# Reaction profile below a bombarded target surface

**Premises and conventions**

- A metal target M with free-metal density $n_0$ (atoms per volume) is bombarded by an ion flux $j$ (ions per area and time). A fraction $f$ of the ions are diatomic ions R$_2^+$ of a reactive gas; the rest are process-gas ions that do not react.
- Each R$_2^+$ delivers two R atoms. All of them stop in a thin plane at depth $R_p$ below the momentary surface.
- The surface recedes into the target at constant speed $v$. The solid is rigid: no diffusion, no mixing, no volume change on implantation or reaction.
- M and R form the compound MR$_z$. The rate $k\,n_M n_R$ counts formula units formed per volume and time, so each event consumes one M and $z$ R. Here $n_M$ and $n_R$ are the densities of unreacted atoms.
- $s$ is the distance above the implantation plane, counted towards the surface. The plane is at $s=0$, the surface at $s=R_p$.

## Problem 1. From depth to reaction time

Bombardment of the clean metal starts at $t=0$. Find how long a slice has been reacting when it is at distance $s$ above the plane, and find its densities at $s=0$.

**Solution.** Take a slice at original depth $y>R_p$. At time $t$ the surface is at depth $vt$ and the plane at $vt+R_p$. The plane meets the slice at $t_1=(y-R_p)/v$. Afterwards the slice is above the plane by

$$s=vt+R_p-y=v(t-t_1).$$

The reaction time is therefore $s/v$. It does not depend on $y$, so all slices run through the same history and the profile in $s$ is steady. The surface reaches this steady state at $t=R_p/v$, when the first slice that crossed the plane is exposed.

In a time $dt$ the plane delivers $2fj\,dt$ R atoms per area and sweeps a volume $v\,dt$ per area. The implanted density is

$$N=\frac{2fj}{v}.$$

The plane has to be thin enough for no reaction to occur inside it. Let its thickness be $w$. A slice crosses it in time $w/v$, and the rate inside is at most $k n_0 N$. The density of formula units formed during the crossing is at most $k n_0 N w/v$, which vanishes as $w\to0$. Hence

$$n_M(0)=n_0,\qquad n_R(0)=N.$$

## Problem 2. The conserved difference

Write the rate equations in $s$ and find a combination of $n_M$ and $n_R$ that stays fixed between plane and surface.

**Solution.** With $dt=ds/v$ along a slice,

$$v\frac{dn_M}{ds}=-k\,n_Mn_R,\qquad v\frac{dn_R}{ds}=-z\,k\,n_Mn_R.$$

Subtract $z$ times the first equation from the second. The right-hand sides cancel:

$$\frac{d}{ds}\left(n_R-z\,n_M\right)=0 .$$

With the values at $s=0$,

$$n_R-z\,n_M=N-z\,n_0\equiv D .$$

$D$ is the excess of implanted R over the amount that binds all the metal. $D>0$ means surplus gas, $D<0$ surplus metal, $D=0$ a balanced supply.

The density of compound units is $n_C=n_0-n_M$, since every lost metal atom sits in one unit. The bound R density is $z n_C=N-n_R$.

## Problem 3. The ratio law

Find $n_M/n_R$ as a function of $s$.

**Solution.** Divide each rate equation by its own density:

$$\frac{d\ln n_M}{ds}=-\frac{k}{v}\,n_R,\qquad \frac{d\ln n_R}{ds}=-\frac{k}{v}\,z\,n_M .$$

Their difference contains the conserved combination:

$$\frac{d}{ds}\ln\frac{n_M}{n_R}=-\frac{k}{v}\left(n_R-z\,n_M\right)=-\frac{kD}{v}.$$

The right-hand side is constant. Integration from $s=0$, where the ratio is $n_0/N$, gives

$$\boxed{\;\frac{n_M}{n_R}=\frac{n_0}{N}\exp\left[-\frac{k\,(N-z\,n_0)\,s}{v}\right]\;}$$

For $D>0$ the ratio falls towards the surface, for $D<0$ it rises. It changes by a factor $e$ over the length $v/(k|D|)$.

## Problem 4. The two densities separately

Combine the ratio law with the conserved difference to obtain $n_M(s)$ and $n_R(s)$ for $D\neq0$. Check their signs, and find the values they approach if the reaction time grows without bound.

**Solution.** Let $E=\exp(kDs/v)$. The ratio law reads $n_R=(N/n_0)\,E\,n_M$. Insert this into $n_R-z n_M=D$:

$$n_M\,\frac{N E-z\,n_0}{n_0}=D .$$

Hence

$$n_M=\frac{n_0\,D}{N E-z\,n_0},\qquad n_R=\frac{N D\,E}{N E-z\,n_0}.$$

Signs: for $D>0$ we have $E\ge1$, so $NE\ge N>z n_0$, and numerator and denominator are positive. For $D<0$ we have $E\le1$, so $NE\le N<z n_0$, and both are negative. The densities are positive in either case.

Long reaction times, $ks/v\to\infty$:

- $D>0$: $E\to\infty$, so $n_M\to0$ and $n_R\to D$. The metal is used up and the surplus gas remains.
- $D<0$: $E\to0$, so $n_R\to0$ and $n_M\to -D/z=n_0-N/z$. The gas is used up and the surplus metal remains.

## Problem 5. Balanced supply

For $N=z n_0$ the ratio law gives $n_M/n_R=1/z$ at every $s$ and does not tell how far the reaction has gone. Find the densities in this case.

**Solution.** With $D=0$, $n_R=z n_M$ throughout. The metal equation becomes

$$v\frac{dn_M}{ds}=-k z\,n_M^2
\quad\Rightarrow\quad
\frac{1}{n_M}-\frac{1}{n_0}=\frac{k z s}{v}.$$

Therefore

$$n_M=\frac{n_0}{1+k z n_0 s/v},\qquad n_R=z\,n_M .$$

The same follows from Problem 4 as $D\to0$. There $N=z n_0+D$ and $E=1+kDs/v+O(D^2)$, so

$$NE-z n_0=D\left(1+\frac{k z n_0 s}{v}\right)+O(D^2),$$

and the factor $D$ cancels.

The decay is algebraic. The free metal falls to one half at $s_{1/2}=v/(k z n_0)$ and to one quarter at $3s_{1/2}$, so the second halving takes twice the distance of the first.

## Problem 6. The surface state and its response to the gas supply

Set $s=R_p$. Express the surface state through two pure numbers, the supply ratio $x$ and the reaction number $\kappa$:

$$x=\frac{N}{z n_0},\qquad \kappa=\frac{k z n_0R_p}{v}.$$

Show that free metal at the surface decreases and free gas increases with $x$ at fixed $\kappa$. Find both slopes at $x=1$. Then relate $x$ and $\kappa$ to the ion flux.

**Solution.** Let $u=n_M(R_p)/n_0$ and $g=n_R(R_p)/(z n_0)$. Since $kDR_p/v=\kappa(x-1)$, Problems 2 and 4 give

$$u=\frac{x-1}{x\,e^{\kappa(x-1)}-1},\qquad g=u+x-1,$$

and Problem 5 gives $u=g=1/(1+\kappa)$ at $x=1$.

*Monotony of $u$.* Let $h(x)=x\,e^{\kappa(x-1)}$, with $h(1)=1$. Then

$$\frac1u=\frac{h(x)-h(1)}{x-1}$$

is the slope of the secant of $h$ from the point $1$. As $h''=\kappa(2+\kappa x)e^{\kappa(x-1)}>0$, $h$ is strictly convex and this slope increases with $x$. So $u$ decreases.

*Monotony of $g$.* From $g=u\,h$ follows

$$\frac1g=\frac{1-1/h(x)}{x-1},$$

which is minus the secant slope of $1/h=e^{-\kappa(x-1)}/x$. This function is a product of two positive, decreasing, convex functions, hence strictly convex. Its secant slope increases, $1/g$ decreases, and $g$ increases.

*Slopes at balance.* Put $x=1+\delta$ and expand at fixed $\kappa$:

$$(1+\delta)e^{\kappa\delta}-1=(1+\kappa)\,\delta+\left(\kappa+\tfrac12\kappa^2\right)\delta^2+O(\delta^3).$$

Dividing $\delta$ by this,

$$u=\frac{1}{1+\kappa}-\frac{\kappa^2+2\kappa}{2(1+\kappa)^2}\,\delta+O(\delta^2).$$

With $\kappa^2+2\kappa=(1+\kappa)^2-1$ and $g=u+\delta$,

$$\left.\frac{du}{dx}\right|_{1}=-\frac12\left[1-\frac{1}{(1+\kappa)^2}\right],\qquad
\left.\frac{dg}{dx}\right|_{1}=\frac12\left[1+\frac{1}{(1+\kappa)^2}\right].$$

The bound gas at the surface, in units of $z n_0$, is $x-g=1-u$. Of a small addition to a balanced supply, the share $-du/dx$ is bound and the share $dg/dx$ stays free. Both shares tend to one half as $\kappa\to\infty$.

*Link to the ion flux.* Let $Y$ be the number of metal atoms, free or bound, removed per ion, averaged over all ions. The total metal density is $n_0$ at every depth, so $n_0v=Yj$. Hence

$$x=\frac{2f}{zY},\qquad \kappa=\frac{k z n_0^2R_p}{Yj}.$$

At fixed $Y$, the gas fraction $f$ sets $x$ alone and the flux $j$ sets $\kappa$ alone. Balance lies at $f=zY/2$.

## Problem 7. Chromium target near the balanced nitrogen supply

A model Cr target is bombarded by N$_2^+$ and Ar$^+$ ions with total flux $j=$ 6 × 10¹⁵ cm$^{-2}$ s$^{-1}$. The product is taken as CrN, so $z=1$. The assumed model parameters are

- metal density $n_0=$ 8 × 10²² cm$^{-3}$,
- implantation depth $R_p=$ 2 nm,
- rate constant $k=$ 3 × 10⁻²³ cm$^3$ s$^{-1}$,
- removal yield $Y=$ 0.5 Cr atoms per ion, the same for all cases below.

(a) Find the surface state for N$_2^+$ fractions $f=$ 0.245, 0.25 and 0.255.

(b) The free-metal fraction $u$ at the surface is to be lowered to 0.02. Compare two ways: raising $f$ at the given flux, and lowering $j$ at balanced supply.

**Solution (a).** The recession speed is $v=Yj/n_0=$ 0.375 nm/s. A slice reacts for $R_p/v=$ 5.33 s before it reaches the surface. The reaction number is

$\kappa=k z n_0R_p/v=$ 12.8.

Balance requires $f=zY/2=$ 0.250, which is the middle case. There $N=2fj/v=$ 8.00 × 10²² cm$^{-3}$, equal to $z n_0$.

The outer cases use the formula for $x\neq1$, the middle one $1/(1+\kappa)$. The last column is the expansion of $u$ to first order in $x-1$.

| $f$ | $x=N/(z n_0)$ | $u=n_M/n_0$ | $g=n_R/(z n_0)$ | $n_M/n_R$ | $u$, first order |
|---|---|---|---|---|---|
| 0.245 | 0.980 | 0.0829 | 0.0629 | 1.32 | 0.0824 |
| 0.25 | 1 | 0.0725 | 0.0725 | 1 | 0.0725 |
| 0.255 | 1.02 | 0.0630 | 0.0830 | 0.759 | 0.0625 |

At balance the surface holds free Cr with density $n_0/(1+\kappa)=$ 5.80 × 10²¹ cm$^{-3}$ and the same density of free N, although the supply would suffice to bind every atom. The finite reaction time $R_p/v$ leaves this remainder.

Of a small nitrogen addition at balance, the share 0.497 is bound at the surface and the share 0.503 arrives there unreacted.

**Solution (b).** *Raising $f$.* $\kappa$ keeps its value. By Problem 6, $u$ decreases with $x$. It starts at $1/(1+\kappa)$ for $x=1$, above the required value, and tends to zero as $x\to\infty$. So

$$\frac{x-1}{x\,e^{\kappa(x-1)}-1}=u$$

has one root with $x>1$. Numerically $x=$ 1.16, which needs $f=zYx/2=$ 0.290. The free nitrogen at the surface is then $g=u+x-1=$ 0.180 in units of $z n_0$.

*Lowering $j$.* At $x=1$, $u=1/(1+\kappa)$ requires $\kappa=1/u-1=$ 49. Since $\kappa\propto1/j$ at fixed $Y$, the flux must fall to 1.57 × 10¹⁵ cm$^{-2}$ s$^{-1}$, and the recession speed falls in the same ratio to 0.0980 nm/s. The free nitrogen is $g=u=$ 0.02.

Both ways leave the same free chromium. Raising $f$ keeps the recession speed and leaves more free nitrogen at the surface; lowering $j$ leaves less free nitrogen and slows the recession.

The N$_2^+$ fraction $f$ is varied in the plot of $u$ and $g$, at the given flux $j=$ 6 × 10¹⁵ cm$^{-2}$ s$^{-1}$ and at the lowered flux 1.57 × 10¹⁵ cm$^{-2}$ s$^{-1}$, with $n_0$, $R_p$, $k$ and $Y$ held fixed. The curve of $u$ meets the required value at $f=$ 0.290 for the given flux and at balance for the lowered one. At the first of these points $g$ is well above $u$, at the second the two are equal.

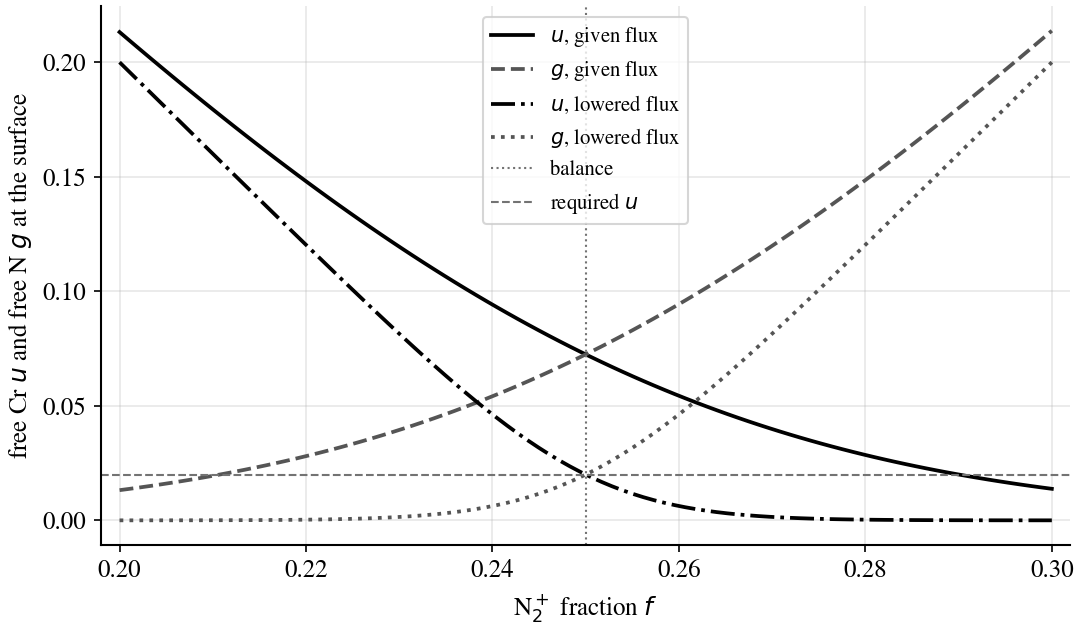

